# Outdiffusion from a doped substrate into a fast-growing epitaxial layer

An undoped layer grows at constant rate $v$ on a substrate of uniform doping $C_s$. The problems below derive the dopant profile

$$C(x,t)\simeq\frac{C_s}{2}\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right),\qquad vt\gg 2\sqrt{Dt},$$

together with a bound on its error, and then apply it to a thick power-device layer.

**Conventions and premises**

- $x$ is measured from the original interface and is fixed to the crystal. The substrate is $x<0$, and the growing surface is at $x=vt$.
- Growth starts at $t=0$ with an abrupt profile: $C=C_s$ for $x<0$.
- The diffusivity $D$ is constant and equal in substrate and layer. The substrate is treated as infinitely thick.
- The surface exchanges no dopant with the gas.
- $G(u,t)=\dfrac{e^{-u^2/4Dt}}{\sqrt{4\pi Dt}}$ is the unit diffusion pulse. It obeys $\partial_t G=D\,\partial_u^2G$, and $G'$ means $\partial G/\partial u$.

## Problem 1: Profile without a surface

Suppose first that the crystal fills all space, with $C=C_s$ for $x<0$ and $C=0$ for $x>0$ at $t=0$. Find the profile $C_0(x,t)$ and its value at the interface.

**Solution.** Cut the substrate into thin sheets at $x=-y$, with $y>0$. Each sheet holds $C_s\,dy$ atoms per area and spreads as $G(x+y,t)$. The diffusion equation is linear, so the contributions add:

$$C_0=C_s\int_0^\infty G(x+y,t)\,dy=\frac{C_s}{2}\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

Since $\operatorname{erfc}(0)=1$, the interface stays at $C_0(0,t)=C_s/2$.

## Problem 2: What the growing surface demands

Let $M(x,t)=\int_x^{vt}C(x',t)\,dx'$ be the number of dopant atoms per area between a fixed plane $x$ and the surface. Find the equation and the conditions that $M$ obeys. Deduce the surface condition on $C$.

**Solution.** The surface passes no dopant, so $M$ changes through the flux across the plane $x$ alone:

$$\frac{\partial M}{\partial t}=-D\,\frac{\partial C}{\partial x}.$$

The definition gives $C=-\partial M/\partial x$. Hence

$$\frac{\partial M}{\partial t}=D\,\frac{\partial^2M}{\partial x^2},\qquad M(vt,t)=0,\qquad M(x,0)=-C_s\,x\quad(x<0).$$

Differentiating $M(vt,t)=0$ with respect to time gives $v\,\partial_xM+\partial_tM=0$, which is

$$D\,\frac{\partial C}{\partial x}+vC=0\quad\text{at }x=vt.$$

The counted quantity $M$ thus has a simpler surface condition than $C$: it vanishes there.

## Problem 3: Profile with the growing surface

Solve for $M$ with image sources, and obtain $C$.

**Solution.** The initial $M$ is a set of sources of strength $C_s\,y\,dy$ at $x=-y$. Pair each with an image at $x=+y$. At the surface,

$$(vt+y)^2-(vt-y)^2=4vty\quad\Rightarrow\quad G(vt+y,t)=e^{-vy/D}\,G(vt-y,t).$$

An image of relative strength $-e^{-vy/D}$ therefore cancels its source at the surface at every time $t>0$:

$$M=C_s\int_0^\infty y\left[G(x+y,t)-e^{-vy/D}\,G(x-y,t)\right]dy.$$

The images start at $x>0$, outside the initial crystal, so they leave the initial condition intact. By the maximum principle this is the one solution that grows at most linearly into the substrate.

Now take $C=-\partial M/\partial x$. In the first term, integration by parts over $y$ returns $C_0$. The result is

$$C=C_0+C_s\int_0^\infty y\,e^{-vy/D}\,G'(x-y,t)\,dy.$$

The integral is the whole effect of the surface on the profile.

## Problem 4: When the surface can be ignored

Define $\lambda=vt/(2\sqrt{Dt})$. Bound $|C-C_0|$ in terms of $\lambda$. Then write the surface term in scaled variables.

**Solution.** The slope $|G'|$ is largest where $G''=0$, which is at $u^2=2Dt$. There

$$|G'|_{\max}=\frac{1}{\sqrt{8\pi e}\,Dt}.$$

The remaining weight is $\int_0^\infty y\,e^{-vy/D}dy=D^2/v^2$. With $D/(v^2t)=1/(4\lambda^2)$,

$$\boxed{\,|C-C_0|\le\frac{C_s}{4\sqrt{8\pi e}\;\lambda^2}\,}\qquad\text{for all }x\le vt.$$

For $\lambda\gg1$ the profile thus approaches $C_0$, and the interface value approaches $C_s/2$. At the start of growth $\lambda=\tfrac{v}{2}\sqrt{t/D}$ is small, but the bound at time $t$ contains $\lambda$ at that same time. The early stage therefore does not spoil the later profile.

The approach of the interface value to $C_s/2$ is plotted against $\lambda$, with the surface term of Problem 3 evaluated at $x=0$. The full value falls toward $C_s/2$ from above as $\lambda$ grows, and it stays below the upper limit set by the bound.

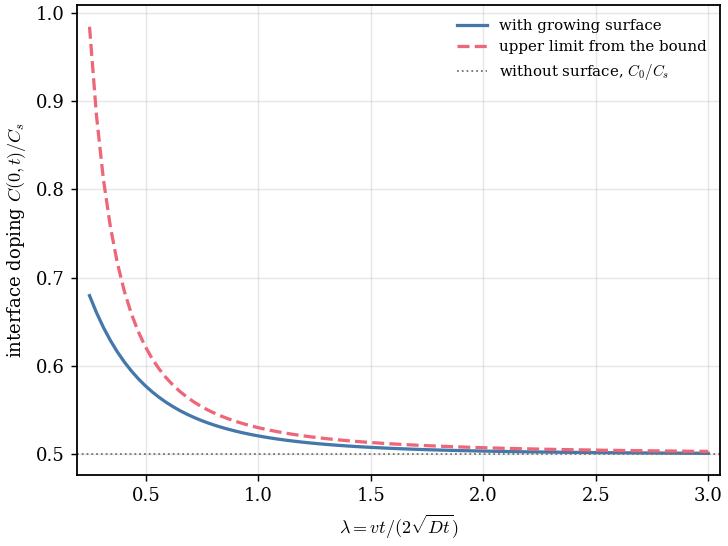

The bound is a fraction of $C_s$, not of the local concentration. For the dilute tail, set $s=x/(2\sqrt{Dt})$ and $y=wD/v$. Then $(x-y)/(2\sqrt{Dt})=q$ with $q=s-w/(4\lambda)$, and the surface term becomes

$$\frac{C-C_0}{C_s}=-\frac{1}{8\sqrt{\pi}\,\lambda^2}\int_0^\infty w\,e^{-w}\,q\,e^{-q^2}\,dw.$$

## Problem 5: Transition width and transferred dose

Use $C_0$ for a layer of final thickness $H=vt$. Find the distance $x_*$ at which the doping has dropped to a chosen level $C_*<C_s/2$, and the dose $Q$ that has crossed the original interface. How does $x_*$ depend on growth rate?

**Solution.** Setting $C_0(x_*)=C_*$ gives

$$x_*=2z\sqrt{Dt}=2z\sqrt{\frac{DH}{v}},\qquad \operatorname{erfc}(z)=\frac{2C_*}{C_s}.$$

For the dose, $\int_0^\infty\operatorname{erfc}(s)\,ds=1/\sqrt{\pi}$ gives

$$Q=\int_0^\infty C_0\,dx=C_s\sqrt{\frac{Dt}{\pi}}.$$

At fixed $H$, $D$ and doping levels, $x_*\propto v^{-1/2}$. Growing four times faster halves the transition width. It also doubles $\lambda=\tfrac12\sqrt{Hv/D}$.

## Problem 6: A power-device layer on phosphorus-doped silicon

A model silicon substrate carries 5 × 10¹⁸ cm$^{-3}$ of phosphorus. An undoped layer of 20 µm is grown on it at 1150 °C and 20 nm/s. Take an assumed constant phosphorus diffusivity of 4 × 10⁻¹³ cm²/s at this temperature. Where does the outdiffused doping fall to $C_*=$ 10¹⁴ cm$^{-3}$, and does the erfc profile hold that far out?

**Solution.** First check the condition, then evaluate the profile.

| Quantity | Formula | Value |
|---|---|---|
| Growth time | $t=H/v$ | 1000 s |
| Diffusion length | $2\sqrt{Dt}$ | 0.400 µm |
| Ratio | $\lambda=H/(2\sqrt{Dt})$ | 50 |
| Interface doping | $C_s/2$ | 2.50 × 10¹⁸ cm$^{-3}$ |
| Scaled depth | $\operatorname{erfc}(z)=2C_*/C_s$ | $z=$ 2.90 |
| Transition width | $x_*=2z\sqrt{Dt}$ | 1.16 µm |
| Transferred dose | $Q=C_s\sqrt{Dt/\pi}$ | 5.64 × 10¹³ cm$^{-2}$ |

The surface has moved much farther than the diffusion length, so $\lambda\gg1$ is met. The bound of Problem 4 allows an error of at most 6.0 × 10¹³ cm$^{-3}$ anywhere. This fixes the interface value to within 0.0024 % of $C_s/2$.

At $x_*$ the same bound amounts to 60 % of $C_*$, which is too coarse to settle the tail. The scaled surface term settles it: with $s=z$ it gives a concentration 0.094 % below $C_*$. The erfc profile therefore holds at $x_*$ to that accuracy.

Because $C_0$ decreases with $x$, the outer 18.8 µm of the layer lies below $C_*$ in this model. The transition takes up 5.8 % of the grown thickness.